# Conformal solutions to first order: two derivations

## Premises and the statement to be proved

I consider a classical liquid mixture of $N_1$ molecules of species 1 and $N_2$ of species 2, with $N=N_1+N_2$ and mole fractions $x_i=N_i/N$. Extensive quantities refer to one mole, so $Nk=R$, and I write $\beta=1/kT$. The potential energy $\Phi$ is a sum of spherical pair potentials that all have one shape:

$$u_{ij}(r)=f_{ij}\,u_0\!\left(r/h_{ij}^{1/3}\right),\qquad f_{12}=f_{21},\quad h_{12}=h_{21}. \tag{1}$$

The factor $f_{ij}$ scales the energy, and $h_{ij}$ scales the cube of the range. The pure liquid with the potential $u_0$ is my reference. I take $u_0$ to be repulsive enough at short distance, and to decay fast enough at long distance, for a thermodynamic limit to exist.

I put $\varphi_{ij}=f_{ij}-1$ and $\eta_{ij}=h_{ij}-1$, and call the largest of their magnitudes $\delta$. "First order" means linear in these six numbers at fixed temperature, pressure and composition. To extract the linear term I join the reference to the mixture by the path

$$f_{ij}(\lambda)=1+\lambda\varphi_{ij},\qquad h_{ij}(\lambda)=1+\lambda\eta_{ij},\qquad 0\le\lambda\le1, \tag{2}$$

and differentiate at $\lambda=0$. I assume that the mixture and both pure components stay single homogeneous liquid phases along this path. I also assume that the molar Gibbs energy is a smooth function of $T$, $P$ and the six parameters, and that the limit $N\to\infty$ commutes with the derivatives. The remainder after the linear term is then $O(\delta^2)$.

I take the momenta and the internal motions to contribute a free energy $\sum_i N_i\chi_i(T)$ that does not depend on the molecular positions. It is linear in the $N_i$ and cancels from every mixing function, so I drop it. What remains is the configurational free energy

$$A=-kT\ln\frac{Z}{N_1!\,N_2!\,v_*^N},\qquad Z=\int_V e^{-\beta\Phi}\,d^{3N}r, \tag{3}$$

where $v_*$ is a fixed unit of volume. From here on $G=A+PV$, $S=-(\partial G/\partial T)_P$ and $U=\langle\Phi\rangle$ are configurational quantities, and the zero of $U$ is that of infinitely separated molecules. A subscript 0 marks the reference liquid at the temperature and pressure of the mixture. With $G_1$ and $G_2$ the molar Gibbs energies of the pure liquids at the same $T$ and $P$, the excess Gibbs energy is

$$G^E=G-x_1G_1-x_2G_2-RT\sum_i x_i\ln x_i. \tag{4}$$

The result I want, due to Longuet-Higgins, is

$$G^E=x_1x_2\left[e_f\,U_0+e_h\,(PV_0-RT)\right]+O(\delta^2), \tag{5}$$

with

$$e_f=2f_{12}-f_{11}-f_{22},\qquad e_h=2h_{12}-h_{11}-h_{22}.$$

## Route 1: perturbation of the pair potential at fixed volume

In this route I differentiate the Boltzmann factor, express the derivative through pair distribution functions, and identify the integrals that appear.

**The starting point.** At $\lambda=0$ every pair interacts through $u_0$, so $Z$ is the configuration integral of the reference. The factorials in (3) are then the whole difference between the mixture and the reference, and Stirling's formula gives

$$A(T,V;0)=A_0(T,V)+RT\sum_i x_i\ln x_i. \tag{6}$$

The added term does not depend on $V$. At $\lambda=0$ the mixture therefore has the equation of state of the reference, and I fix its volume at $V_0$, where the pressure is $P$.

**The derivative of the free energy.** Differentiating (3) under the integral sign gives $\partial A/\partial\lambda=\langle\partial\Phi/\partial\lambda\rangle$. The quantity averaged is a sum over pairs. With the number densities $\rho_i=x_i\rho$, where $\rho=N/V$, and the partial pair distribution functions $g_{ij}(r;\lambda)$ of a homogeneous isotropic fluid,

$$\left(\frac{\partial A}{\partial\lambda}\right)_{T,V}=\frac V2\sum_{i,j}\rho_i\rho_j\int g_{ij}(r;\lambda)\,\frac{\partial u_{ij}}{\partial\lambda}\,d^3r. \tag{7}$$

The sum runs over ordered pairs of species, and the factor $1/2$ removes the double counting.

**The derivative of the potential.** The argument of $u_0$ in (1) is $r(1+\lambda\eta_{ij})^{-1/3}$, whose derivative at $\lambda=0$ is $-\eta_{ij}r/3$. Hence

$$\left.\frac{\partial u_{ij}}{\partial\lambda}\right|_{0}=\varphi_{ij}\,u_0(r)-\frac13\,\eta_{ij}\,r\,u_0'(r). \tag{8}$$

At $\lambda=0$ the Boltzmann weight does not depend on the species labels. In the thermodynamic limit all three $g_{ij}$ then equal the pair distribution function $g_0(r)$ of the reference. Inserting (8) in (7),

$$\left.\frac{\partial A}{\partial\lambda}\right|_{0}=\sum_{i,j}x_ix_j\left[\varphi_{ij}\,\frac{N\rho}{2}\int g_0u_0\,d^3r-\eta_{ij}\,\frac{N\rho}{6}\int g_0\,r\,u_0'\,d^3r\right]. \tag{9}$$

**The two integrals.** For a homogeneous classical fluid with a differentiable spherical pair potential, the energy equation and the virial equation read

$$U_0=\frac{N\rho}{2}\int g_0u_0\,d^3r,\qquad PV_0=RT-\frac{N\rho}{6}\int g_0\,r\,u_0'\,d^3r. \tag{10}$$

These are the integrals in (9), so $g_0$ drops out:

$$\left.\frac{\partial A}{\partial\lambda}\right|_{0}=\sum_{i,j}x_ix_j\left[\varphi_{ij}U_0+\eta_{ij}(PV_0-RT)\right]. \tag{11}$$

**From fixed volume to fixed pressure.** Definition (4) compares liquids at equal pressure, so I let the volume follow $\lambda$ according to $\partial A/\partial V=-P$. A finite, positive compressibility makes the solution $V(\lambda)$ differentiable. From $G=A(T,V(\lambda);\lambda)+PV(\lambda)$ I get

$$\left(\frac{\partial G}{\partial\lambda}\right)_{T,P}=\left(\frac{\partial A}{\partial\lambda}\right)_{T,V}+\left(\frac{\partial A}{\partial V}+P\right)\frac{dV}{d\lambda}=\left(\frac{\partial A}{\partial\lambda}\right)_{T,V}. \tag{12}$$

The volume changes at first order, but its coefficient in (12) vanishes. Equations (6), (11) and (12) give

$$G=G_0+RT\sum_i x_i\ln x_i+\sum_{i,j}x_ix_j\left[\varphi_{ij}U_0+\eta_{ij}(PV_0-RT)\right]+O(\delta^2). \tag{13}$$

**Subtracting the pure liquids.** Setting $x_i=1$ in (13) gives $G_i=G_0+\varphi_{ii}U_0+\eta_{ii}(PV_0-RT)$ to first order. For any symmetric array $c_{ij}$, and $x_1+x_2=1$,

$$\sum_{i,j}x_ix_jc_{ij}-\sum_i x_ic_{ii}=x_1x_2\,(2c_{12}-c_{11}-c_{22}). \tag{14}$$

I apply this to $\varphi_{ij}$ and to $\eta_{ij}$. The constants 1 in their definitions cancel from the combination on the right, which becomes $e_f$ and $e_h$ respectively. Inserting (13) in (4) therefore gives (5).

## Route 2: permutation symmetry and scaling at fixed pressure

In this route I use no distribution function and no derivative of $u_0$. Symmetry fixes how the linear term depends on composition, and a change of scale fixes its two coefficients.

**A larger family of systems.** I number the molecules and give each of the $M=N(N-1)/2$ pairs $p$ its own parameters $f_p$ and $h_p$ in a potential of the form (1). The container is a cube that confines the molecular centres and has no length other than $V^{1/3}$. For $P>0$ I define, in the isothermal–isobaric ensemble,

$$\Gamma(\{f_p\},\{h_p\})=-kT\ln\left[\frac{\beta P}{N!\,v_*^N}\int_0^\infty e^{-\beta PV}Z\,dV\right]. \tag{15}$$

The factor $\beta P$ makes the argument dimensionless and does not affect the Gibbs energy per molecule as $N\to\infty$. When all $f_p$ and $h_p$ equal 1, $\Gamma=G_0$. The binary mixture is the member of the family in which each pair carries the parameters of its two species. Its Gibbs energy has $N_1!\,N_2!$ in place of $N!$, so for large $N$

$$G=\Gamma+kT\ln\frac{N_1!\,N_2!}{N!}=\Gamma+RT\sum_i x_i\ln x_i. \tag{16}$$

**Symmetry.** Renumbering the molecules is a change of integration variables. It permutes the pairs and leaves $\Gamma$ unchanged. Any pair can be carried into any other by some renumbering, and the reference point $f_p=h_p=1$ is left in place by all of them.

I assume that $\Gamma$ is differentiable at that point. The $M$ derivatives $\partial\Gamma/\partial f_p$ then have one common value there, which I call $D_f/M$. Likewise the derivatives $\partial\Gamma/\partial h_p$ have a common value $D_h/M$. Along the path (2) the chain rule gives

$$\left.\frac{d\Gamma}{d\lambda}\right|_0=D_f\,\bar\varphi+D_h\,\bar\eta,\qquad \bar\varphi=\frac1M\sum_p(f_p-1),\quad \bar\eta=\frac1M\sum_p(h_p-1). \tag{17}$$

The linear term thus depends on the parameters through two averages over pairs. The coefficients $D_f$ and $D_h$ belong to the reference and do not depend on how the parameters are distributed among the pairs. I can therefore find them from the uniform choice $f_p=f$, $h_p=h$, which is a pure fluid with $\bar\varphi=f-1$ and $\bar\eta=h-1$.

**Scaling.** For that pure fluid I substitute $\mathbf r=h^{1/3}\mathbf r'$ for every molecule. The Jacobian is $h^N$, the container acquires the volume $V/h$, and $\beta\Phi$ becomes the reduced energy of the reference at the temperature $T/f$:

$$Z(T,V;f,h)=h^N Z_0(T/f,\,V/h). \tag{18}$$

In (15) I next put $V=hV'$, $T'=T/f$ and $P'=Ph/f$. Then $PV/kT=P'V'/kT'$, and $P\,dV/kT=P'\,dV'/kT'$. The square bracket in (15) becomes $h^N$ times that of the reference at $T'$ and $P'$. Since $kT=f\,kT'$, I obtain the law of corresponding states,

$$G(T,P;f,h)=f\,G_0\!\left(\frac Tf,\frac{Ph}{f}\right)-RT\ln h. \tag{19}$$

**The two coefficients.** I differentiate (19) at $f=h=1$ and use $\partial G_0/\partial T=-S_0$ and $\partial G_0/\partial P=V_0$:

$$D_f=G_0+TS_0-PV_0=U_0,\qquad D_h=PV_0-RT. \tag{20}$$

Here $PV_0$ comes from the rescaled pressure and $-RT$ from the Jacobian.

**Counting pairs.** The mixture has $N_1(N_1-1)/2$ pairs of type 11, $N_1N_2$ of type 12 and $N_2(N_2-1)/2$ of type 22. As $N\to\infty$ their fractions of $M$ tend to $x_1^2$, $2x_1x_2$ and $x_2^2$. For the separate pure liquids, weighted as in (4), the corresponding weights are $x_1$, 0 and $x_2$.

Mixing therefore changes the weight of type 11 by $x_1^2-x_1=-x_1x_2$, that of type 22 by the same amount, and that of type 12 by $+2x_1x_2$. The two averages in (17) change by

$$\Delta\bar\varphi=x_1x_2\,e_f,\qquad \Delta\bar\eta=x_1x_2\,e_h. \tag{21}$$

The term $G_0$ and the ideal term of (16) cancel in (4), which leaves $G^E=D_f\,\Delta\bar\varphi+D_h\,\Delta\bar\eta$ at first order. With (20) and (21) this is again (5).

## The other excess functions

The parameters in (1) do not depend on $T$ or $P$, and the assumed smoothness lets me differentiate (5) term by term. I define for the reference

$$C_0=\left(\frac{\partial U_0}{\partial T}\right)_P,\qquad \alpha_0=\frac1{V_0}\left(\frac{\partial V_0}{\partial T}\right)_P,\qquad \kappa_0=-\frac1{V_0}\left(\frac{\partial V_0}{\partial P}\right)_T.$$

From $dU_0=T\,dS_0-P\,dV_0$ and the Maxwell relation $(\partial S_0/\partial P)_T=-V_0\alpha_0$ I get $(\partial U_0/\partial P)_T=V_0(P\kappa_0-T\alpha_0)$. The relations $S^E=-\partial G^E/\partial T$, $H^E=G^E+TS^E$ and $V^E=\partial G^E/\partial P$ then give, to first order,

$$\begin{aligned}
TS^E&=x_1x_2\left[-e_f\,TC_0+e_h\,(RT-PV_0T\alpha_0)\right],\\
H^E&=x_1x_2\left[e_f\,(U_0-TC_0)+e_h\,PV_0(1-T\alpha_0)\right],\\
V^E&=x_1x_2\left[e_f\,V_0(P\kappa_0-T\alpha_0)+e_h\,V_0(1-P\kappa_0)\right].
\end{aligned} \tag{22}$$

All four excess functions are proportional to $x_1x_2$, so their ratios do not depend on composition. In general the ratios depend on the reference and on $e_h/e_f$. If $e_h$ vanishes at first order and $e_f$ does not, the reference alone fixes them:

$$G^E:H^E:TS^E:V^E=U_0:(U_0-TC_0):(-TC_0):V_0(P\kappa_0-T\alpha_0). \tag{23}$$

Additive diameters meet the condition on $e_h$. With $s_i=h_{ii}^{1/3}$, the Lorentz rule $h_{12}^{1/3}=(s_1+s_2)/2$ gives the first of the following identities. Writing $f_{12}=(1-\xi)\sqrt{f_{11}f_{22}}$, which defines $\xi$, gives the second:

$$e_h=-\tfrac34(s_1+s_2)(s_1-s_2)^2,\qquad e_f=-\left(\sqrt{f_{11}}-\sqrt{f_{22}}\right)^2-2\xi\sqrt{f_{11}f_{22}}. \tag{24}$$

Thus $e_h=O(\delta^2)$ and $e_f=-2\xi+O(\delta^2)$. If the Berthelot rule $\xi=0$ holds as well, all first-order excess functions vanish. The values (24) are then of the same order as the remainder in (5), so inserting them does not determine the second-order term.

## A model of liquid nitrogen–oxygen

I evaluate the result at $T=$ 78 K, $P=$ 1 MPa and $x_1=$ 0.5 for a model of liquid N₂–O₂. Species 1 stands for nitrogen and species 2 for oxygen, each treated as a spherical particle. Every parameter below is assumed, and the numbers are the model's.

For the reference I assume the Carnahan–Starling hard-sphere free energy with a mean-field attraction,

$$A_0=RT\left[\ln\frac{Nv_*}{V}-1+\frac{4y-3y^2}{(1-y)^2}\right]-\frac aV,\qquad y=\frac bV, \tag{25}$$

with the assumed values $a=$ 0.17 J m³/mol² and $b=$ 14 cm³/mol. Differentiation gives

$$P=\frac{RT}{V_0}z-\frac a{V_0^2},\qquad z=\frac{1+y+y^2-y^3}{(1-y)^3},\qquad U_0=-\frac a{V_0},$$

$$\frac1{\kappa_0}=\frac{RT}{V_0}\,\frac{1+4y+4y^2-4y^3+y^4}{(1-y)^4}-\frac{2a}{V_0^2},\qquad \alpha_0=\frac{\kappa_0Rz}{V_0},\qquad C_0=-U_0\alpha_0.$$

By (18), a pure component has the free energy (25) with $a$ replaced by $fha$ and $b$ by $hb$. I assume the energy factors $f_{11}=$ 0.9, $f_{22}=$ 1.1 and $f_{12}=$ 0.99, and the volume factors $h_{11}=$ 1.1, $h_{22}=$ 0.9 and $h_{12}=$ 1.0. They give $e_f=$ −0.020 and $e_h=0$.

For the reference and for both components, the chosen pressure lies above the highest pressure on the vapour branch of the isotherm, so I take the dense root. For the reference it has $y=$ 0.424 and $V_0=$ 33.0 cm³/mol, with $T\alpha_0=$ 0.632, $P\kappa_0=$ 0.00403 and $C_0=$ 41.7 J/(mol K). Equations (5) and (22) give the following coefficients and values.

| Function | Coefficient of $x_1x_2e_f$ | Coefficient of $x_1x_2e_h$ | First-order value |
|---|---|---|---|
| $G^E$ (J/mol) | −5150 | −615 | 25.7 |
| $H^E$ (J/mol) | −8400 | 12.2 | 42.0 |
| $TS^E$ (J/mol) | −3250 | 628 | 16.3 |
| $V^E$ (cm³/mol) | −20.7 | 32.9 | 0.104 |

The two columns of coefficients are not proportional, so (23) needs its condition on $e_h$. That condition holds here, and $H^E/G^E=1+T\alpha_0=$ 1.63 for any nonzero $e_f$. The unlike energy factor $f_{12}$ is smaller than the mean of $f_{11}$ and $f_{22}$, so $e_f<0$, and all four first-order values are positive.

To compare the linear term with an untruncated free energy, I assume in addition the van der Waals one-fluid rule. The mixture is then the ideal mixing term plus a scaled pure fluid with

$$h_m=\sum_{i,j}x_ix_jh_{ij},\qquad f_mh_m=\sum_{i,j}x_ix_jf_{ij}h_{ij}. \tag{26}$$

To first order $f_m-1=\bar\varphi$ and $h_m-1=\bar\eta$, so by (19) and (20) this model has the linear term (5). I solve its equation of state for the mixture and both components along the path (2) and form the excess functions directly, with $H=U+PV$.

| $\lambda$ | $G^E/\lambda$ (J/mol) | $H^E/\lambda$ (J/mol) | $V^E/\lambda$ (cm³/mol) |
|---|---|---|---|
| 1 | 64.1 | 84.9 | −0.336 |
| 0.1 | 29.6 | 46.3 | 0.0611 |
| 0.01 | 26.1 | 42.4 | 0.0994 |
| 0, extrapolated | 25.7 | 42.0 | 0.104 |

The last row is the linear extrapolation of the two rows above it, and it reproduces the first-order values. At $\lambda=1$ the model's $G^E$ is more than twice the first-order value, and its $V^E$ has the opposite sign. For these parameters $\delta^2=$ 0.010 is comparable with $|e_f|=$ 0.020, and the linear term does not dominate the remainder.

All three curves in the figure tend to 1 as $\lambda\to0$, where the linear term becomes exact. Each is an excess function of the one-fluid model divided by its first-order value at the same $\lambda$, for $T=$ 78 K, $P=$ 1 MPa and $x_1=$ 0.5. The ratios for $G^E$ and $H^E$ rise to 2.5 and 2.0 at $\lambda=1$, while that for $V^E$ departs fastest and changes sign near $\lambda=$ 0.24.

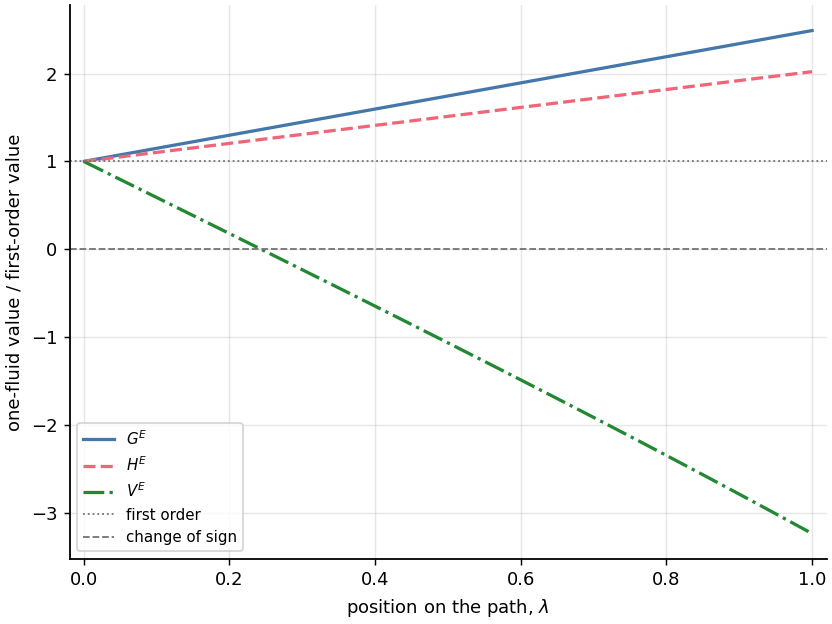

## What each route assumes

**Both routes.** Both use classical statistics, internal motions that are independent of position, and pair potentials of the single shape (1) with parameters independent of the state. Both need one homogeneous phase along the path (2), a smooth Gibbs energy, and a thermodynamic limit that commutes with differentiation. Both deliver the derivative at $\lambda=0$, and neither bounds the coefficient of the $O(\delta^2)$ remainder.

Neither route assumes random mixing at finite $\delta$. The species labels are irrelevant to the Boltzmann weight at $\lambda=0$ because all the potentials coincide there, and both routes evaluate their derivatives at that point. Neither uses a combining rule. The condition on $e_h$ enters in passing from (22) to (23), and the assumptions (25) and (26) enter in the model alone.

**Route 1.** This route needs a differentiable $u_0$, convergent integrals in (9), and permission to differentiate under the integral sign. It describes the liquid by isotropic pair distribution functions and takes the energy and virial equations (10) as known. Because it works at fixed volume, it also needs a finite, positive compressibility for the step (12).

Conformality enters at (8), where it makes the perturbation a combination of $u_0$ and $ru_0'$, the two functions whose averages (10) supplies. Equation (7) does not use conformality. For a pair perturbation of another shape it still gives the linear term, as an integral over $g_0$.

**Route 2.** This route needs $P>0$, a container with no length of its own, and differentiability of $\Gamma$ with respect to the parameters of each pair. It places the smoothness requirement on $\Gamma$ and never differentiates $u_0$. It therefore covers a potential with a hard core or a step, provided $\Gamma$ is differentiable.

The attachment of the parameters to pairs enters at (17) and (21), where it produces the factor $x_1x_2$. Conformality enters at (18), where it turns a uniform change of the parameters into a change of temperature and volume. The coefficients (20) then follow from thermodynamic identities, without the virial theorem. For a differentiable $u_0$ both routes apply, and equating the coefficient of $\eta_{ij}$ in (9) with $x_ix_jD_h$ returns the virial equation that Route 1 took as a premise.